\section*{Worked problem: space charge and screening in a carbon-doped GaN buffer}

\subsection*{Statement}

A thick, uniform GaN buffer contains carbon at density $N_T$ and net shallow donors at density $N_D<N_T$. Model: each carbon atom is assumed to be a deep acceptor with two charge states, neutral and $-q$. The shallow donors are assumed to stay ionised at every depth. Here $q>0$ is the elementary charge.

\textbf{Data.}
\begin{itemize}
\item Temperature: $T=300$ K.
\item Assumed densities: $N_T=10^{18}\ \mathrm{cm^{-3}}$, $N_D=10^{17}\ \mathrm{cm^{-3}}$.
\item Static dielectric constant along $c$: $\varepsilon_r=10.4$ (compiled value, Ioffe Institute). The field is taken along $c$, and $\varepsilon=\varepsilon_r\varepsilon_0$.
\item Band gap: $E_g=3.44$ eV (compiled value, Wing 2021).
\item Assumed Fermi energy in the neutral interior: $E_F-E_V=0.85$ eV.
\item Assumed effective densities of states: $N_C=10^{19}\ \mathrm{cm^{-3}}$, $N_V=10^{19}\ \mathrm{cm^{-3}}$.
\item Band bending at the interface: $\Phi=0.5$ eV in magnitude, first upward, then downward.
\end{itemize}

\textbf{Find}
\begin{enumerate}
\item[(a)] the space-charge density and its two limits;
\item[(b)] the screening length;
\item[(c)] the interface field and the space charge per area for both signs of bending;
\item[(d)] the depth at which the bending has dropped to $kT$.
\end{enumerate}

\subsection*{Conventions and premises}

The interface is at $x=0$ and the neutral interior at $x\to\infty$. The bands lie higher than in the interior by $kT\,u(x)$, so $u>0$ means upward bending. The potential is $-kT\,u/q$ and the field is $F=(kT/q)\,du/dx$. The system is in equilibrium, with a flat Fermi level.

Free carriers are left out of the charge. Check with Boltzmann statistics: holes are densest at the interface under upward bending, electrons under downward bending,
\begin{equation}
p_{\max}=N_V e^{-(E_F-E_V-\Phi)/kT},\qquad
n_{\max}=N_C e^{-(E_g-(E_F-E_V)-\Phi)/kT}.
\end{equation}
Here $p_{\max}=1.32 \times 10^{13}\ \mathrm{cm^{-3}}$, and $p_{\max}+n_{\max}$ is below one thousandth of $N_D$.

\subsection*{(a) Charge density}

For an acceptor level at $E_T$ in the interior, with degeneracy factor $g$, the ratio of neutral to ionised acceptors is
\begin{equation}
\frac{N_T^0}{N_T^-}=g\,e^{(E_T+kTu-E_F)/kT}=a\,e^{u}.
\end{equation}
Neutrality at $u=0$ requires $N_T^-=N_D$, hence
\begin{equation}
a=\frac{N_T-N_D}{N_D}=9.00.
\end{equation}
The level energy and $g$ are thereby absorbed in $a$. The charge density is
\begin{equation}
\rho(u)=q\left[N_D-\frac{N_T}{1+a e^{u}}\right].
\label{eq:rho}
\end{equation}

Limits:
\begin{itemize}
\item $u\to+\infty$: all acceptors are neutral, $\rho\to+qN_D$, with $N_D=10^{17}\ \mathrm{cm^{-3}}$.
\item $u\to-\infty$: all acceptors are ionised, $\rho\to-q(N_T-N_D)$, with $N_T-N_D=9.00 \times 10^{17}\ \mathrm{cm^{-3}}$.
\end{itemize}
At fixed $N_D$, more carbon leaves the positive limit unchanged and enlarges the negative one.

\subsection*{(b) Screening length}

Poisson's equation $dF/dx=\rho/\varepsilon$ becomes
\begin{equation}
\frac{d^2u}{dx^2}=\frac{q\,\rho(u)}{\varepsilon kT}.
\label{eq:poisson}
\end{equation}
Expand \eqref{eq:rho} to first order in $u$:
\begin{equation}
\rho\simeq qN^*u,\qquad N^*=\frac{N_D(N_T-N_D)}{N_T}=9.00 \times 10^{16}\ \mathrm{cm^{-3}}.
\end{equation}
Then $u''=u/L^2$, so $u\propto e^{-x/L}$ for $|u|\ll1$, with
\begin{equation}
L=\sqrt{\frac{\varepsilon kT}{q^2N^*}}
=\sqrt{\frac{\varepsilon kT\,N_T}{q^2N_D(N_T-N_D)}}.
\end{equation}
With $kT=25.85$ meV and $\varepsilon=9.21 \times 10^{-11}$ F/m,
\begin{equation}
L=12.8\ \mathrm{nm}.
\end{equation}
The trapped charge screens although free carriers are absent from $\rho$.

\subsection*{(c) Interface field and charge}

Multiply \eqref{eq:poisson} by $du/dx$ and integrate from the interior, where $u=0$ and $du/dx=0$:
\begin{equation}
\frac12\left(\frac{du}{dx}\right)^2=\frac{q}{\varepsilon kT}\int_0^u\rho(w)\,dw .
\end{equation}
The integral needed is
\begin{equation}
\int_0^u\frac{dw}{1+ae^{w}}=\int_0^u\frac{e^{-w}\,dw}{e^{-w}+a}=-\ln\frac{e^{-u}+a}{1+a}.
\end{equation}
With $F=(kT/q)\,du/dx$,
\begin{equation}
F^2=\frac{2kT}{\varepsilon}\left[N_T\ln\frac{e^{-u}+a}{1+a}+N_Du\right].
\label{eq:field}
\end{equation}
The bracket and its slope vanish at $u=0$, and the slope $\rho/q$ rises with $u$. The bracket is therefore positive on both sides.

By Gauss's law the space charge per area has magnitude $\varepsilon|F_s|$, where $F_s$ is the field at $x=0$. Insert $u_s=\pm\Phi/kT=\pm19.3$:

\begin{center}
\begin{tabular}{lcc}
 & upward & downward \\ \hline
$|F_s|$ (MV/m) & 12.8 & 36.9 \\
$\varepsilon|F_s|/q$ ($\mathrm{cm^{-2}}$) & 7.37 × 10¹¹ & 2.12 × 10¹² \\
sign of space charge & $+$ & $-$
\end{tabular}
\end{center}

The downward field is larger by the factor 2.87.

The interface field $|F_s|$ is plotted against the magnitude $\Phi$ of the band bending for both signs, at fixed $T=300$ K, $N_T=10^{18}\ \mathrm{cm^{-3}}$, $N_D=10^{17}\ \mathrm{cm^{-3}}$ and $\varepsilon_r=10.4$. For equal $\Phi$ the field is larger under downward bending, and the gap between the curves widens as $\Phi$ grows.

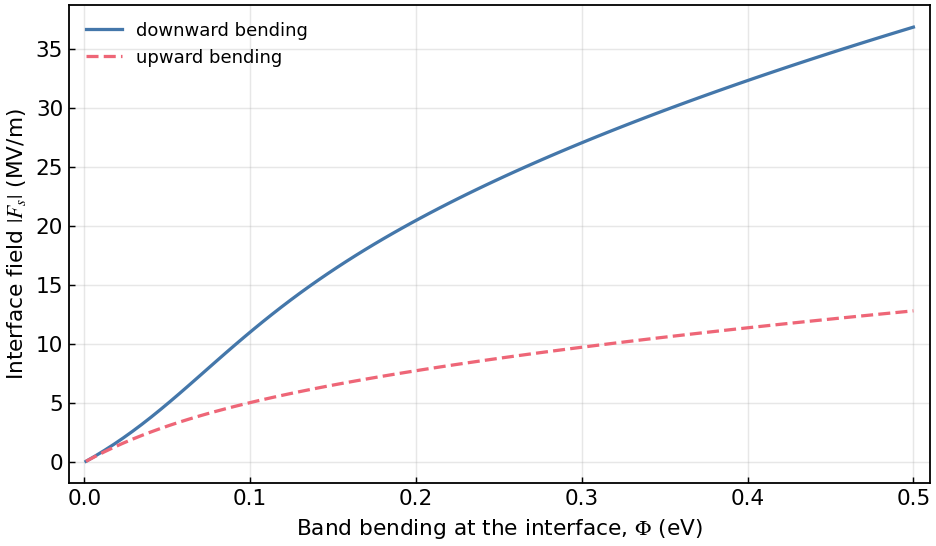

\textbf{Check by the saturated forms.} For $e^{-u}\ll a$ (upward) and $e^{|u|}\gg a$ (downward), \eqref{eq:field} reduces to
\begin{align}
F_s^2&\simeq\frac{2N_D}{\varepsilon}(\Phi-\Delta_+), &
\Delta_+&=kT\,\frac{N_T}{N_D}\ln\frac{N_T}{N_T-N_D},\\
F_s^2&\simeq\frac{2(N_T-N_D)}{\varepsilon}(\Phi-\Delta_-), &
\Delta_-&=kT\,\frac{N_T}{N_T-N_D}\ln\frac{N_T}{N_D}.
\end{align}
Here $\Delta_+=27.2$ meV and $\Delta_-=66.1$ meV. Both forms reproduce the fields in the table to the figures shown. The offsets $\Delta_\pm$ account for the part of the layer where the acceptors are partly ionised.

\subsection*{(d) Depth of the bent region}

Write \eqref{eq:field} in units of $L$:
\begin{equation}
\left|\frac{du}{dx}\right|=\frac{\sqrt{2\gamma(u)}}{L},\qquad
\gamma(u)=\frac{(1+a)^2}{a}\left[\frac{u}{1+a}+\ln\frac{e^{-u}+a}{1+a}\right].
\end{equation}
The bending falls from $\Phi$ to $kT$ over the depth
\begin{equation}
x_\pm=L\int_1^{\Phi/kT}\frac{dw}{\sqrt{2\gamma(\pm w)}} ,
\end{equation}
with $+$ for upward and $-$ for downward bending. Numerical integration gives
\begin{equation}
x_+=67.3\ \mathrm{nm},\qquad x_-=30.5\ \mathrm{nm}.
\end{equation}
Both depths exceed $L$. The upward case reaches deeper, because its charge density is capped at the smaller value $qN_D$.

\subsection*{Counterpart: deep donors}

Let deep donors $N_T$ compensate net shallow acceptors $N_A<N_T$, under the corresponding premises. Interchanging the signs of charge and bending, with $a=(N_T-N_A)/N_A$, gives
\begin{equation}
F^2=\frac{2kT}{\varepsilon}\left[N_T\ln\frac{e^{u}+a}{1+a}-N_Au\right],\qquad
L=\sqrt{\frac{\varepsilon kT\,N_T}{q^2N_A(N_T-N_A)}} .
\end{equation}
The charge density now saturates at $+q(N_T-N_A)$ for upward bending and at $-qN_A$ for downward bending.